Student: You say a drift region can be heated to any temperature, however high, by a pulse whose ∫I² dt stays below a fixed number. More temperature needs more heat, so how can that be?

Lecturer: Let me state the premises first.

(a) The layer has one uniform temperature T and a constant heat capacity C.
(b) Heating is adiabatic: no heat crosses the faces of the layer.
(c) The layer is ohmic, with resistance R(T) = R0 (T/T0)^n, where T is absolute, n is constant and R0 is the resistance at T0.
(d) The pulse starts at t = 0 with T = T0.

I call S = ∫I² dt, taken from the start until T first reaches Tm > T0, the surge action needed to reach Tm. Its unit is A²s, which equals J/Ω.

Student: Where does the power law in (c) come from?

Lecturer: From a unipolar layer of thickness L, area A and fixed electron density N. Its resistance is R = L/(q N μ A), with q the elementary charge and μ the mobility. If μ = μ0 (T/T0)^(−n), then

R = [L/(q N μ0 A)] (T/T0)^n, so R0 = L/(q N μ0 A).   (1)

Student: Fine. Now the heating.

Lecturer: The Joule power is I²R. By (b) all of it stays in the layer, and by (a) it raises the temperature at the rate

C dT/dt = I(t)² R0 (T/T0)^n.   (2)

Since R is positive, I can divide by it:

I(t)² = (C/R0) (T/T0)^(−n) dT/dt.   (3)

Integrate over time. On the right, the chain rule turns dT/dt dt into dT:

S = (C/R0) ∫ from T0 to Tm of (T/T0)^(−n) dT.   (4)

Student: You never specified the waveform. Surely a short spike and a long flat pulse differ?

Lecturer: They differ in duration, but the right side of (4) contains neither t nor I. It depends on the two end temperatures, C, R0 and n. Two pulses that take the layer from T0 to Tm therefore have the same action.

Now substitute u = T/T0, so that dT = T0 du:

S = (C T0/R0) ∫ from 1 to Tm/T0 of u^(−n) du.   (5)

For n ≠ 1 an antiderivative of u^(−n) is u^(1−n)/(1−n). Inserting the limits gives

∫ from 1 to Tm/T0 of u^(−n) du = [(Tm/T0)^(1−n) − 1]/(1−n) = [1 − (T0/Tm)^(n−1)]/(n−1).

The last step multiplies numerator and denominator by −1 and inverts the ratio. Hence

S = {C T0/[R0 (n−1)]} [1 − (T0/Tm)^(n−1)], n ≠ 1.   (6)

Student: And at n = 1?

Lecturer: Then the integral in (5) is a logarithm, S = (C T0/R0) ln(Tm/T0), which is also the limit of (6) as n → 1.

Student: So where is the ceiling?

Lecturer: Take n > 1. Then (T0/Tm)^(n−1) lies between 0 and 1 for every finite Tm > T0, so the bracket in (6) is below 1. It tends to 1 as Tm grows without bound. Therefore

S < S∞ = C T0/[R0 (n−1)], n > 1.   (7)

No smaller number would serve as a bound, because S comes as close to S∞ as we like. For n = 1 the logarithm grows without bound. For n < 1 the power (Tm/T0)^(1−n) does the same, so neither case has a ceiling.

Student: My objection stands. The heat needed is C(Tm − T0), and that has no ceiling.

Lecturer: Correct, and there is no conflict. In a short time the heat is dE = R I² dt = R dS, so dS = dE/R. Each further joule costs less action, because R has risen. The energy integral diverges, while the same energy weighted by 1/R converges when n > 1.

Student: Then what happens if I force through a constant current and wait until the action exceeds S∞?

Lecturer: Solve (2) for constant I. By (6), the action I²t spent by time t fixes T:

I²t = S∞ [1 − (T0/T)^(n−1)].

Solving for T gives

T(t) = T0 [1 − t/t∞]^(−1/(n−1)), with t∞ = S∞/I².   (8)

The temperature diverges at the finite time t∞.

Student: An infinite temperature is nonsense.

Lecturer: Read it as a statement about the premises. No finite-temperature solution of (2) carries an action of S∞ or more. If a pulse does deliver that much, at least one of the premises has failed before its end.

Student: Let me try to break it another way. I apply a constant voltage V. The current falls as the layer heats, so nothing diverges at a finite time, and I can wait forever.

Lecturer: Good test. The power is now V²/R, so

C dT/dt = (V²/R0) (T/T0)^(−n).

With u = T/T0 this becomes u^n du/dt = V²/(C R0 T0). Integrating from u = 1 at t = 0,

u^(n+1) = 1 + (n+1) V² t/(C R0 T0).   (9)

The temperature is finite at every finite time and grows without bound. But I² = V²/R² falls as u^(−2n), and equation (4) still applies. Your action approaches S∞ from below, however long you wait.

Student: Last attempt. A layer on a substrate loses heat, so premise (b) fails.

Lecturer: Then let P(t) ≥ 0 be the heat flow out of the layer, and keep the other premises. The balance is C dT/dt = I²R − P. Divide by R and integrate until Tm is reached:

∫I² dt = ∫(C/R) dT + ∫(P/R) dt.   (10)

The first term on the right is the S of (6). The second is not negative. So with cooling, (6) becomes a lower bound on the action needed to reach Tm. The ceiling (7) belongs to the adiabatic case, since the second term can carry the total beyond it.

Student: Give me numbers for a drift layer.

Lecturer: Take a model drift layer for a 3.3 kV SiC JFET, with n = 2.5, starting at T0 = 300 K and heated to Tm = 600 K. The remaining parameters are assumed for the model:

thickness L = 30 µm
area A = 0.1 cm²
electron density N = 3.0 × 10¹⁵ cm⁻³
mobility at T0, μ0 = 900 cm²/(V s)
heat capacity per volume c_v = 3 J/(cm³ K)

All resistance is placed in this layer, and its faces are insulated as in (b). From (1),

R0 = L/(q N μ0 A) = 0.0694 Ω.

The heat capacity is

C = c_v L A = 9.00 × 10⁻⁴ J/K.

The ceiling (7) is

S∞ = C T0/[R0 (n−1)] = 2.60 A²s.

The bracket in (6) is 1 − (T0/Tm)^(n−1) = 0.646, so

S = 1.68 A²s.

Student: What would I get by keeping the resistance at R0?

Lecturer: Then the action would be C(Tm − T0)/R0 = 3.89 A²s, which is 2.32 times the result with rising resistance. The fixed-R0 estimate overstates what the layer can take before it reaches Tm.

Student: And in time?

Lecturer: For a rectangular pulse of 100 A, the layer reaches Tm after S/I² = 0.168 ms. Equation (8) puts the divergence at t∞ = 0.260 ms. Meanwhile the voltage across the layer climbs from I R0 = 6.94 V to I R0 (Tm/T0)^n = 39.2 V at Tm.

Student: So if I raise the permitted temperature above Tm, what do I gain?

Lecturer: Less than S∞ − S = 0.918 A²s of further action, whatever higher temperature you permit. Under the adiabatic premises, this model layer has already spent 64.6 percent of its ceiling when it reaches 600 K.

Tm is varied in the plot of the adiabatic action S, with T0 = 300 K and the model layer's C and R0 held fixed. For n = 2.5 the curve flattens below the ceiling S∞, so each further kelvin costs less action. For n = 1 the logarithm crosses that level and keeps rising.

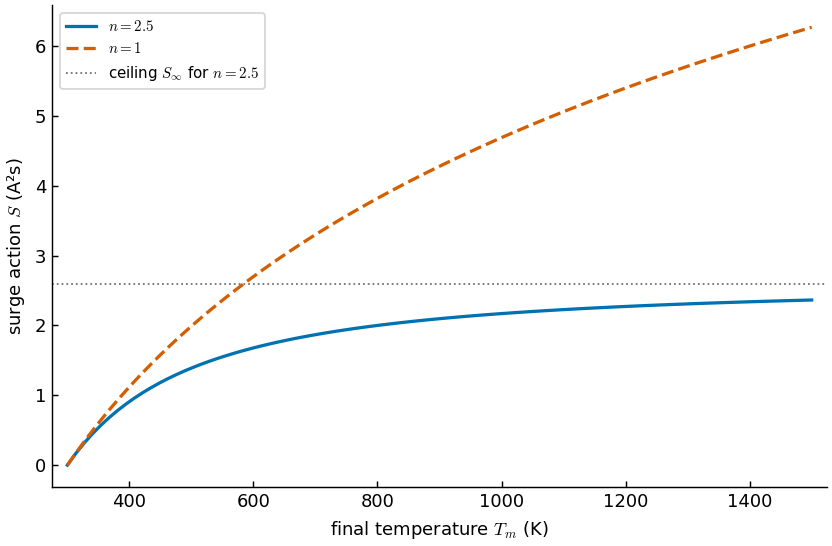

